Cavity-bias and aggregation-volume-bias acceptance rules

A Monte Carlo move that draws a position uniformly inside a chosen subvolume has a proposal density equal to the reciprocal of that subvolume. The subvolume therefore enters the acceptance rule, together with the number of particles among which the reverse move has to choose, unless the same factor occurs in both directions and cancels.

1. Premises

The particles are classical, have no internal coordinates and occupy a periodic cube of side L and volume V = L³. Distances are measured to the nearest periodic image. The temperature is T, and β = 1/(kB T), with kB the Boltzmann constant. A configuration X has potential energy U(X). For a move from an old configuration o to a new configuration n, ΔU = U(n) − U(o). This sign convention holds for every move, deletions included, and ΔU contains the interactions with all other particles.

Let the box exchange particles with a reservoir at chemical potential μ. In the grand canonical ensemble, the probability of finding N labelled particles in given volume elements is proportional to z^N exp(−βU)/N! times the product of those elements, where

z = exp(βμ)/Λ³,  Λ = h/√(2π M kB T).

Here h is the Planck constant, M the particle mass and Λ the thermal wavelength. The activity z has the dimension of a number density.

We treat a configuration as an unordered set of positions. The N! ways of labelling the particles give the same set, and adding their probabilities cancels the factorial. The density to be sampled is then

ρ(X) ∝ z^N exp[−βU(X)].  (1)

With several species there is one factor z^N for each. In a move that keeps the particle numbers fixed, these factors cancel.

The simulation follows three conventions. The type of each trial is drawn with fixed probabilities that do not depend on the configuration. A trial that cannot be carried out, because there is no particle or no space to choose, counts as rejected. After a rejection, the old configuration is counted again in the averages.

2. The general acceptance rule

Let q(o→n) be the proposal density. It is the product of the probabilities of all discrete choices and the densities of all continuous draws that lead from o to n. Let acc(o→n) be the probability of accepting the proposal. The probability flow from o to n is the product of ρ, q and acc, and detailed balance requires equal flows in the two directions:

ρ(o) q(o→n) acc(o→n) = ρ(n) q(n→o) acc(n→o).  (2)

Summing (2) over all o shows that the total flow into n equals the total flow out of n, so ρ is stationary. If the moves together can also connect any two allowed configurations, the ergodic theorem for Markov chains makes averages over a long run converge to averages over ρ.

The Metropolis–Hastings choice is

acc(o→n) = min(1, A),  A = ρ(n) q(n→o) / [ρ(o) q(o→n)].  (3)

The reverse move has the ratio 1/A. With (3), each side of (2) becomes the smaller of ρ(o) q(o→n) and ρ(n) q(n→o), so (2) is satisfied. If the reverse move cannot be proposed, A is zero and the forward move must be rejected. All positions below are Cartesian and are either kept or drawn afresh, so no Jacobian appears.

Several routes, meaning different sequences of random choices, may lead from o to n. It is then sufficient to pair each route with one reverse route and to apply (3) to each pair. Adding the balance equations of the pairs gives (2).

The same algebra shows what a wrong rule does. Suppose a simulation uses A′ for the forward move and 1/A′ for the reverse move. Since min(1, A′)/min(1, 1/A′) = A′, the flows evaluated with the density ρ obey

forward flow / reverse flow = A′/A.  (4)

Any factor left out of A thus appears directly as an imbalance between the two flows.

3. Cavity-biased insertion and deletion

Choose a radius R. The cavity region C(X) is the set of points that lie at least R from every particle centre in X. Call its volume Vc and its volume fraction Pc = Vc/V. Insertions and deletions are attempted equally often, so the probabilities of choosing these two move types cancel in (3) and are left out.

An insertion starts from N particles and draws a point uniformly in C(o). Its proposal density is

q(o→n) = 1/Vc.

A deletion picks one of the particles present with equal probability. The new configuration holds N + 1 particles, so the deletion that undoes the insertion has

q(n→o) = 1/(N + 1).

From (1), ρ(n)/ρ(o) = z exp(−βΔU). Substituting these three expressions into (3), with Vc = V Pc, gives

acc(insert) = min[1, z V Pc exp(−βΔU)/(N + 1)].  (5)

The factor 1/(N + 1) came from the choice of the particle to delete. It must not be entered a second time through ρ, because the factorial has already cancelled in (1).

For a deletion from a configuration with N particles, the reverse move is an insertion into the remaining N − 1 particles. Let Pc′ be the cavity fraction of that remaining configuration. Now ρ(n)/ρ(o) = exp(−βΔU)/z, q(o→n) = 1/N and q(n→o) = 1/(V Pc′), so

acc(delete) = min[1, N exp(−βΔU)/(z V Pc′)].  (6)

Equation (6) applies if the vacated position lies in the cavity region of the remaining configuration. Otherwise no insertion could put the particle back, and the deletion is rejected. For R = 0 the cavity region is the whole box, and (5) and (6) become the rules for uniform insertion and deletion.

The fractions Pc and Pc′ belong to the particular configuration without the particle. If a run average replaces them, (4) shows that the two flows differ by the ratio of that average to the actual fraction. Detailed balance then fails for each configuration whose fraction differs from the average.

The benefit of the bias can be bounded. Take hard spheres of diameter σ, with any additional interaction, and set R = σ. Every point outside C then gives an overlap and is rejected. Multiplying the proposal density by (5) and integrating gives the probability that an insertion attempt succeeds:

∫ over C of min[1/Vc, z exp(−βΔU)/(N + 1)] d³r.

For uniform insertion the integral is the same, with 1/V in place of 1/Vc. Since 1/Vc is 1/Pc times 1/V, the cavity bias multiplies the success probability per attempt by a factor between 1 and 1/Pc.

4. Cavity bias with a finite number of test points

The volume Vc need not be computed. For an insertion, draw k independent points uniformly in the box and count the number m that lie in the cavity region. Reject the trial if m = 0. Otherwise choose one of the m points with equal probability and insert the particle there.

For a deletion, remove a randomly chosen particle and apply the cavity condition stated after (6). Count the vacated position as one of the k points and draw k − 1 more. Let m be the number of these k points that lie in the cavity region of the remaining configuration, so that m is at least 1.

A route is specified by the position of the particle and the list of the k − 1 other points. The same route gives the same m in both directions. On insertion, the k points have joint density 1/V^k, the chosen point can occupy any of k places in the list, and it is selected with probability 1/m. On deletion, one of N + 1 particles is selected and k − 1 points are drawn. Hence

q(o→n) = k/(m V^k),  q(n→o) = 1/[(N + 1) V^(k−1)],

q(n→o)/q(o→n) = V (m/k)/(N + 1).  (7)

Rules (5) and (6) therefore satisfy detailed balance with Pc and Pc′ replaced by m/k, for any fixed k ≥ 1. The proof does not require m/k to be close to the true cavity fraction. It does require the vacated position to be counted among the k points of the deletion.

5. Aggregation-volume-bias moves

Consider N₊ cations and N₋ anions with hard-core diameter σ, at fixed particle numbers. Choose one cation with equal probability as the target. Its "in" region is the shell σ ≤ r ≤ rc around it, with rc ≤ L/2 so that the shell does not overlap its periodic images. Its "out" region is the rest of the box, including the central core. The volumes are

Vin = (4π/3)(rc³ − σ³),  Vout = V − Vin.  (8)

The anions are the particles to be moved. Nin and Nout are the numbers of anions in the two regions before the move, so Nin + Nout = N₋. The target stays in place, which makes the regions the same for a move and its reverse.

With probability p, where 0 < p < 1, attempt an out-to-in move: pick one of the Nout outside anions and place it uniformly in the shell. With probability 1 − p, attempt an in-to-out move: pick one of the Nin inside anions and place it uniformly in the out region.

The shell volume inside radius r is proportional to r³ − σ³. A uniform point in the shell is therefore obtained from an isotropic direction and the radius

r = [σ³ + ξ (rc³ − σ³)]^(1/3),

with ξ uniform between 0 and 1. A uniform point in the out region is obtained by drawing points in the box until one falls outside the shell. A point that overlaps a hard core has infinite energy, and that trial is rejected.

The out-to-in proposal consists of four successive steps: the target, the direction, the anion and the position. The product of their probabilities, each conditional on the earlier steps, is

q(o→n) = (1/N₊) · p · (1/Nout) · (1/Vin).

After the move, the shell holds Nin + 1 anions. The reverse route takes the same target, the opposite direction, the anion just moved and its former position:

q(n→o) = (1/N₊) · (1 − p) · [1/(Nin + 1)] · (1/Vout).

The particle numbers are unchanged, so ρ(n)/ρ(o) = exp(−βΔU). The factor 1/N₊ cancels in (3), leaving

acc(out→in) = min(1, (1 − p) Vin Nout exp(−βΔU) / [p Vout (Nin + 1)]).  (9)

For an in-to-out move, the forward proposal contains (1 − p)/(Nin Vout). The out region then holds Nout + 1 anions, so the reverse proposal contains p/[(Nout + 1) Vin]. This gives

acc(in→out) = min(1, p Vout Nin exp(−βΔU) / [(1 − p) Vin (Nout + 1)]).  (10)

Inserting Nin + 1, Nout − 1 and −ΔU into the ratio in (10) gives the reciprocal of the ratio in (9), as (3) requires. Shells of different cations may overlap, because the routes through each target are balanced separately.

The particle counts in these rules come from picking the anion by region. If the anion is instead picked among all N₋ anions, and the destination is then chosen as "in" with probability p, the factor 1/N₋ occurs in both directions and cancels. The out-to-in ratio for that procedure is (1 − p) Vin exp(−βΔU)/(p Vout), without counts.

As a check, take a single target and switch off all interactions, so that U = 0. Let P(ν) be the stationary probability of ν anions in the shell. This number changes in steps of one, so the flows between ν and ν + 1 must be equal:

P(ν) p min(1, A) = P(ν + 1) (1 − p) min(1, 1/A).

With A from (9), this becomes

P(ν + 1)/P(ν) = p A/(1 − p) = (N₋ − ν) Vin / [(ν + 1) Vout].

This is the recurrence of the binomial distribution for N₋ independent particles, each inside the shell with probability Vin/V. The tuning parameter p has dropped out of the distribution.

6. Insertion of a neutral pair

Restrict the ensemble to neutral configurations, with N cations and N anions of opposite unit charges. By (1), ρ ∝ (z₊z₋)^N exp(−βU), where z₊ and z₋ are the two activities. The two biases can be combined into a move that preserves neutrality.

To insert a pair, draw the cation uniformly in the cavity region and the anion uniformly in the shell of that cation. The proposal density is 1/(Vc Vin). To delete a pair, pick a cation and then one of the anions in its shell, each with equal probability. Let Nin be the number of old anions that lie in the shell of the new cation. The deletion that undoes the insertion then has probability 1/[(N + 1)(Nin + 1)]. With insertions and deletions attempted equally often, (3) gives

acc(insert pair) = min(1, z₊z₋ Vc Vin exp(−βΔU) / [(N + 1)(Nin + 1)]).  (11)

A deletion uses the reciprocal of the ratio for the insertion that would restore the pair. It is rejected if the shell is empty, or if the cation's position is outside the cavity region left after both ions are removed.

If both ions are instead inserted uniformly in the box and deleted by independent choices, the two proposal factors are 1/V² and 1/(N + 1)². The ratio for this unbiased move is

A = z₊z₋ V² exp(−βΔU)/(N + 1)².  (12)

Rules (5), (6) and (9) to (12) hold for any potential energy, density and temperature under the premises used: classical particles distributed according to (1), a fixed box, uniform draws in the stated regions, fixed probabilities for the move types, insertions and deletions attempted equally often, and impossible trials counted as rejections.

7. Numerical illustration: Na⁺ Cl⁻ pairing at low permittivity

Take a model of trace sodium chloride in a wafer-cleaning solvent at T = 300 K. In the primitive model, the ions are charged hard spheres in a uniform dielectric. We assume a relative permittivity εr = 10, a diameter σ = 0.4 nm for both ions, a shell radius rc = 0.6 nm and a box side L = 40 nm. All results below belong to this model. The box holds one Na⁺ and one Cl⁻, which is 1.56 × 10¹⁶ ions of each kind per cm³.

With e the elementary charge and ε₀ the vacuum permittivity, the Bjerrum length is

ℓ = e²/(4π ε₀ εr kB T) = 5.57 nm.

As part of the model, the Coulomb energy is cut off at L/2 and shifted to vanish there. The Boltzmann factor w of a Na⁺ Cl⁻ pair at distance r is then

w(r) = 0 for r < σ,
w(r) = exp[ℓ (1/r − 2/L)] for σ ≤ r ≤ L/2,
w(r) = 1 for r > L/2.

Call the ions paired when the Cl⁻ lies in the shell of the Na⁺. Integrating w over each region gives its statistical weight:

Zin = 4π ∫ from σ to rc of r² w(r) dr = 6.81 × 10⁴ nm³,

Zout = 4π ∫ from rc to L/2 of r² w(r) dr + V − πL³/6 = 7.49 × 10⁴ nm³.

The term V − πL³/6 is the part of the cube beyond the cutoff. The probability of being paired is Pin = Zin/(Zin + Zout) = 0.476, and that of being unpaired is Pout = 1 − Pin = 0.524. Yet the shell has a volume Vin = 0.637 nm³, a fraction 9.95 × 10⁻⁶ of the box.

Choose p = 0.5. An out-to-in move has Nout = 1 and Nin = 0. For a move from distance r to distance r′, the ratio in (9) is

A = g w(r′)/w(r),  g = (1 − p) Vin/(p Vout) = 9.95 × 10⁻⁶.

For r = 10 nm and r′ = 0.5 nm, the energy change is βΔU = −10.6 and its Boltzmann factor is 3.95 × 10⁴. The factor g reduces this to A = 0.393, which is the acceptance probability. The reverse move has a ratio above 1 and is accepted.

To obtain the mean acceptance, weight the starting position by w, weight the proposed position uniformly, and integrate (9) and (10). With r in the out region and r′ in the shell,

a(out→in) = ∫∫ min[w(r), g w(r′)] d³r d³r′ / (Zout Vin) = 0.438,

a(in→out) = ∫∫ min[w(r′), w(r)/g] d³r d³r′ / (Zin Vout) = 0.482.

The probability per trial of forming a pair is p Pout a(out→in) = 0.115. The probability per trial of breaking one is (1 − p) Pin a(in→out) = 0.115. The two flows agree, as (2) requires, and a pair forms on average once in 8.72 trials.

Compare a move that places the Cl⁻ uniformly anywhere in the box and accepts with min[1, exp(−βΔU)]. It lands in the shell with probability Vin/V. Every such arrival from outside lowers the energy and is accepted, so the flow is Pout Vin/V, or one pairing in 1.92 × 10⁵ trials. The aggregation-volume bias raises the number of pairing events per trial by a factor of 2.2 × 10⁴.

Suppose the biased proposals were used with g left out of the acceptance rules. By (4), the forward flow evaluated with ρ would be 1/g times the reverse flow, and balance would be reached with the weight of every paired state multiplied by 1/g. The unpaired probability would be g Zout/(Zin + g Zout) = 1.09 × 10⁻⁵ instead of 0.524.

The relative permittivity εr is varied in the plot, which shows the unpaired probability with and without g at fixed T = 300 K, σ = 0.4 nm, rc = 0.6 nm, L = 40 nm and p = 0.5. With the correct rules, the ions change from mostly paired to mostly unpaired near the marked value εr = 10. With g left out, the odds of being unpaired are multiplied by g = 9.95 × 10⁻⁶ at every εr, and the ions remain mostly paired over the whole range shown.

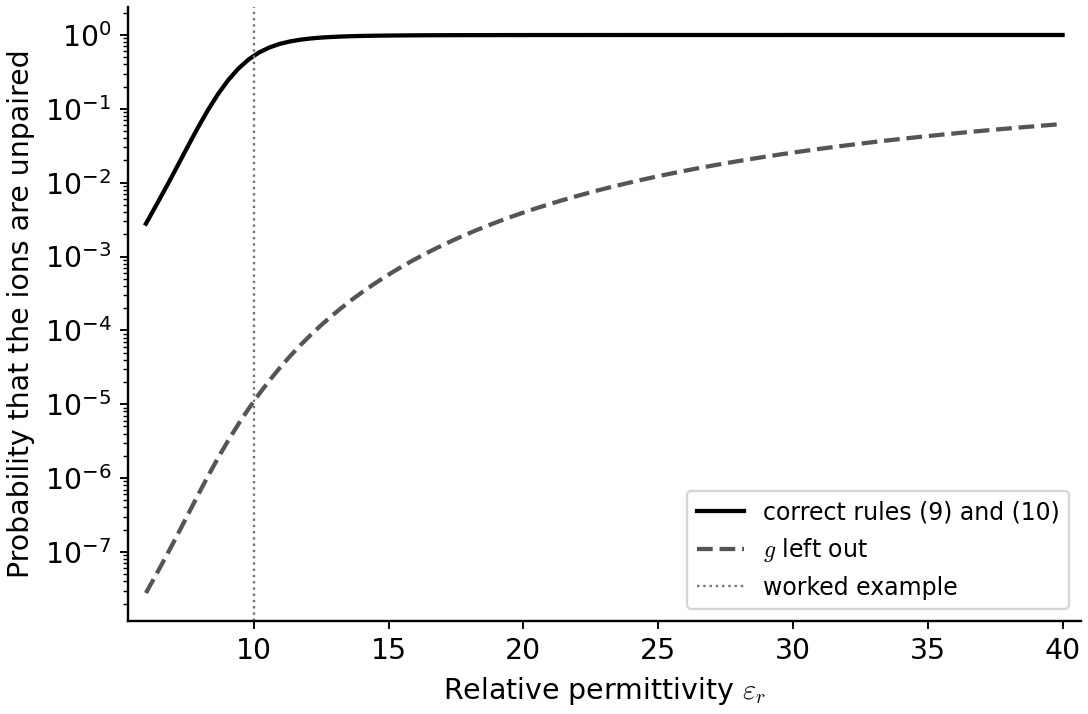

Finally, open the box to a reservoir with assumed activities z₊ = z₋ = 10¹⁶ cm⁻³. Let the existing pair be at contact, and set R = σ. Each ion excludes a sphere of radius σ from the cavity region. The two spheres share a lens of volume

2π ∫ from σ/2 to σ of (σ² − x²) dx = 5πσ³/12.

The excluded volume is therefore 8πσ³/3 − 5πσ³/12 = 9πσ³/4, and 1 − Pc = 7.07 × 10⁻⁶. In this dilute box, the cavity restriction changes the ratio in (11) by that small fraction.

Insert a second pair with separation r′ = 0.5 nm, with both new ions farther than L/2 from both old ions. Then N = 1, Nin = 0 and exp(−βΔU) = w(r′) = 5.21 × 10⁴. The ratio in (11) is 0.106, while the unbiased ratio (12) is 5340. A biased deletion attempt selects this pair with probability 1/2 and accepts its removal. An unbiased attempt selects it with probability 1/4 and accepts with probability 1.87 × 10⁻⁴. The probability per deletion attempt of removing the pair is thus 1/2 with the bias and 4.68 × 10⁻⁵ without it, and both moves preserve the same equilibrium distribution.